\section*{Reading a flux switch: loop and shunt parameters from telegraph data}

A model niobium rf SQUID is a superconducting loop of inductance $L$, closed by one junction of critical current $I_c$ and shunt resistance $R$. The capacitance is set to zero and the noise is classical, so the loop flux $\Phi$ follows overdamped dynamics. Near half a flux quantum the flux jumps between two levels, A (low) and B (high). The task is to find $L$, $I_c$ and $R$ from a record of these jumps.

\subsection*{The data}

The values below are made for this exercise and rounded as data are. The flux quantum is $\Phi_0=h/2e$, and the applied flux is $\Phi_e$. The temperature, 4.2 K, and the flux offset in item 3 are taken as exact. The other errors are independent standard errors.

\begin{enumerate}
\item At $\Phi_e=\Phi_0/2$, the two peaks of the flux histogram lie $S=s\,\Phi_0$ apart, with $s=$ 0.603 $\pm$ 0.002.
\item At the same bias, the mean flux above $\Phi_0/2$ and the mean flux below it differ by $M=m\,\Phi_0$, with $m=$ 0.589 $\pm$ 0.002.
\item At $\Phi_e=\Phi_0/2+d\,\Phi_0$, with $d=$ 0.010, the mean dwell time in B divided by that in A is $r=$ 8.8 $\pm$ 0.2.
\item Back at $\Phi_e=\Phi_0/2$, the slow part of the flux correlation function decays as $e^{-\lambda_1 t}$, with $\lambda_1=$ 780 $\pm$ 15 per millisecond.
\end{enumerate}

\subsection*{The slow eigenvalue}

Let a coordinate $x$ diffuse with constant $D$ in a confining potential $V(x)$ that grows quadratically at large $|x|$. Write the probability density as $e^{-V/kT}g$. A mode that decays at rate $\lambda$ obeys
\begin{equation}
-D\,e^{V/kT}\left(e^{-V/kT}g'\right)'=\lambda g .
\end{equation}
Angle brackets denote averages with weight $e^{-V/kT}/Z$, where $Z=\int e^{-V/kT}dx$. Multiplying by $f e^{-V/kT}$ and integrating by parts gives
\begin{equation}
D\langle f'g'\rangle=\lambda\langle fg\rangle .
\end{equation}
The modes $g_n$ can be chosen orthonormal under this average, with $g_0=1$ and $\lambda_0=0$. For a nonconstant trial function $f=\sum_n c_n g_n$ with finite averages, $D\langle f'^2\rangle=\sum_n\lambda_n c_n^2\ge\lambda_1\sum_{n\ge1}c_n^2$. Hence
\begin{equation}
\lambda_1\le \frac{D\langle f'^2\rangle}{\langle f^2\rangle-\langle f\rangle^2}.
\end{equation}

Choose a point $x_A$ in well A and a point $x_B$ in well B. The committor is the probability of reaching $x_B$ before $x_A$. It is 0 below $x_A$, 1 above $x_B$, and between them
\begin{equation}
f'=\frac{e^{V/kT}}{J},\qquad J=\int_{x_A}^{x_B}e^{V/kT}dx,\qquad \langle f'^2\rangle=\frac{1}{ZJ}.
\end{equation}
Let $Z_A$ and $Z_B$ be the parts of $Z$ on the two sides of the barrier. As the barrier grows at fixed well shape, $f$ tends to 0 or 1 wherever the equilibrium weight lies. The variance then tends to $Z_AZ_B/Z^2$, and the bound tends to $DZ/(JZ_AZ_B)$.

The eigenvalue itself has the same limit. Integrating the mode equation from $-\infty$ to $x$, with $\langle g_1^2\rangle=1$, gives $|g_1'|\le\lambda_1Ze^{V/kT}/D$. Since $\lambda_1$ is bounded by a quantity proportional to $1/J$, $g_1'$ vanishes inside the wells in this limit. There $g_1$ takes constant values $g_A$ and $g_B$, and $\langle g_1\rangle=0$ requires $Z_Ag_A+Z_Bg_B=0$. Putting the committor and $g_1$ into the integrated identity yields
\begin{equation}
\lambda_1=\frac{D(g_B-g_A)}{J Z_B g_B}
=\frac{D}{J}\left(\frac1{Z_A}+\frac1{Z_B}\right).
\end{equation}
A two-state process with rates $k_f$ (A to B) and $k_b$ (B to A) relaxes at $k_f+k_b$, and its equilibrium requires $k_fZ_A=k_bZ_B$. Therefore
\begin{equation}
k_f=\frac{D}{Z_AJ},\qquad k_b=\frac{D}{Z_BJ},\qquad \frac{k_f}{k_b}=\frac{Z_B}{Z_A}.
\end{equation}

\subsection*{The loop as a double well}

Current balance in the loop reads
\begin{equation}
\frac1R\frac{d\Phi}{dt}=-I_c\sin\frac{2\pi\Phi}{\Phi_0}-\frac{\Phi-\Phi_e}{L}+I_n,
\end{equation}
with $\langle I_n(t)I_n(t')\rangle=(2kT/R)\,\delta(t-t')$. Define the shifted phase $\varphi=2\pi\Phi/\Phi_0-\pi$ and the bias $\varphi_e=2\pi\Phi_e/\Phi_0-\pi$. Then $V/kT=\Gamma u$, where
\begin{equation}
u=\frac{(\varphi-\varphi_e)^2}{2}+b\cos\varphi-u_0,\qquad
b=\frac{2\pi LI_c}{\Phi_0},
\end{equation}
\begin{equation}
\Gamma=\frac{(\Phi_0/2\pi)^2}{LkT},\qquad
D=\left(\frac{2\pi}{\Phi_0}\right)^2kTR .
\end{equation}
The constant $u_0$ sets $u=0$ at the minima for $\varphi_e=0$. It cancels from every rate.

\subsection*{Inferring the parameters}

\textbf{Step 1: well shape.} Histogram peaks are minima of $u$. At $\varphi_e=0$ they lie at $\pm\varphi_m$, with $\varphi_m=\pi s$ and $\varphi_m=b\sin\varphi_m$. Thus
\begin{equation}
b=\frac{\pi s}{\sin \pi s},
\end{equation}
which gives $b=$ 2.00.

\textbf{Step 2: energy scale.} Split $Z_A$ and $Z_B$ at $\varphi=0$. Since $\partial u/\partial\varphi_e=-(\varphi-\varphi_e)$, the derivative of $\ln(Z_B/Z_A)$ at $\varphi_e=0$ is $\Gamma$ times the difference of the two mean phases, $2\pi m$. The offset is $\varphi_e=2\pi d$. To first order in it,
\begin{equation}
\ln r=4\pi^2\Gamma md,\qquad
\Gamma=\frac{\ln r}{4\pi^2md}.
\end{equation}
This gives $\Gamma=$ 9.35. From the definitions of $\Gamma$ and $b$, $L=$ 200 pH and $I_c=$ 3.29 $\mu$A. The barrier is 7.85 $kT$.

The shifted phase $\varphi$ runs through both wells in the plot of $V/kT=\Gamma u$, with $b=$ 2.00 and $\Gamma=$ 9.35 held fixed, at symmetric bias and at the offset $d=$ 0.010. At symmetric bias the minima at $\pm\varphi_m$ are equally deep, with the barrier at $\varphi=0$ between them. The small offset lowers well B and raises well A, which is why the dwell times become unequal.

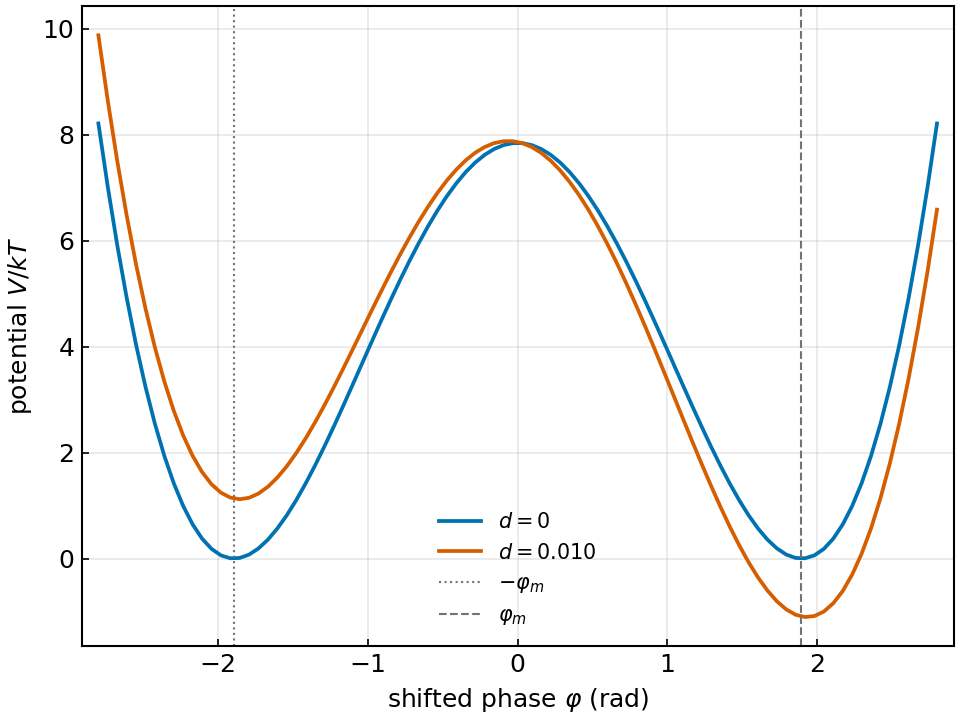

\textbf{Step 3: damping.} At symmetric bias $Z_A=Z_B=Z/2$, so $\lambda_1=4D/(ZJ)$. Solving for the resistance,
\begin{equation}
R=\frac{\lambda_1 ZJ}{4kT}\left(\frac{\Phi_0}{2\pi}\right)^2,
\end{equation}
\begin{equation}
Z=\int_{-\infty}^{\infty}e^{-\Gamma u}d\varphi,\qquad
J=\int_{-\varphi_m}^{\varphi_m}e^{\Gamma u}d\varphi .
\end{equation}
Numerical integration gives $ZJ=$ 2850 and $R=$ 1.04 $\Omega$.

\subsection*{How the data errors carry through}

Small independent errors add in quadrature. Differentiating the formulas for $\Gamma$ and $b$ gives
\begin{equation}
\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2=
\left(\frac{\sigma_r}{r\ln r}\right)^2+\left(\frac{\sigma_m}{m}\right)^2,
\end{equation}
\begin{equation}
\sigma_b=\pi\sigma_s\,\frac{\sin\varphi_m-\varphi_m\cos\varphi_m}{\sin^2\varphi_m}.
\end{equation}
At exact temperature, $L\propto1/\Gamma$ and $I_c\propto b\Gamma$. Their relative errors are therefore $\sigma_\Gamma/\Gamma$ and $[(\sigma_b/b)^2+(\sigma_\Gamma/\Gamma)^2]^{1/2}$.

For $R$, hold the limits of $J$ at their inferred values, since the committor may start and end at any fixed points in the wells. Let $\langle\cdot\rangle_w$ be the average with weight $e^{-\Gamma u}$ over the whole line, and $\langle\cdot\rangle_t$ the average with weight $e^{\Gamma u}$ between the limits. Differentiating $\ln(ZJ)$ gives
\begin{equation}
a_\Gamma=\Gamma\frac{\partial\ln R}{\partial\Gamma}
=\Gamma\left(\langle u\rangle_t-\langle u\rangle_w\right),
\end{equation}
\begin{equation}
a_b=\frac{\partial\ln R}{\partial b}
=\Gamma\left(\langle\cos\varphi\rangle_t-\langle\cos\varphi\rangle_w\right),
\end{equation}
\begin{equation}
\left(\frac{\sigma_R}{R}\right)^2=
\left(\frac{\sigma_\lambda}{\lambda_1}\right)^2+
\left(a_\Gamma\frac{\sigma_\Gamma}{\Gamma}\right)^2+
\left(a_b\sigma_b\right)^2 .
\end{equation}
Here $a_\Gamma=$ 6.78 and $a_b=$ 11.3. The three contributions to $\sigma_R/R$ are 1.9 percent from the decay rate, 7.4 percent from $\Gamma$ and 12 percent from $b$. The peak separation, which fixes $b$, is thus the largest source of error in $R$.

\begin{center}
\begin{tabular}{lll}
Parameter & Inferred value & Standard error\\
\hline
$L$ (pH) & 200 & 2.2\\
$I_c$ ($\mu$A) & 3.29 & 0.040\\
$R$ ($\Omega$) & 1.04 & 0.15
\end{tabular}
\end{center}

\subsection*{Checking the inference}

The inferred $b$ and $\Gamma$ predict the mean separation through $m=\langle|\varphi|\rangle_w/\pi=$ 0.589. This agrees with item 2 within its standard error. It tests the shape of the potential, because item 2 entered the inference through the product $\Gamma m$ alone.

The rate formula can be tested as well. Replacing the diffusion by hops on a grid of phases, with the equilibrium weights preserved, turns the mode equation into a symmetric matrix problem. With the inferred parameters, its lowest nonzero eigenvalue corresponds to 781 per millisecond, which agrees with the measured $\lambda_1$ within 1 percent.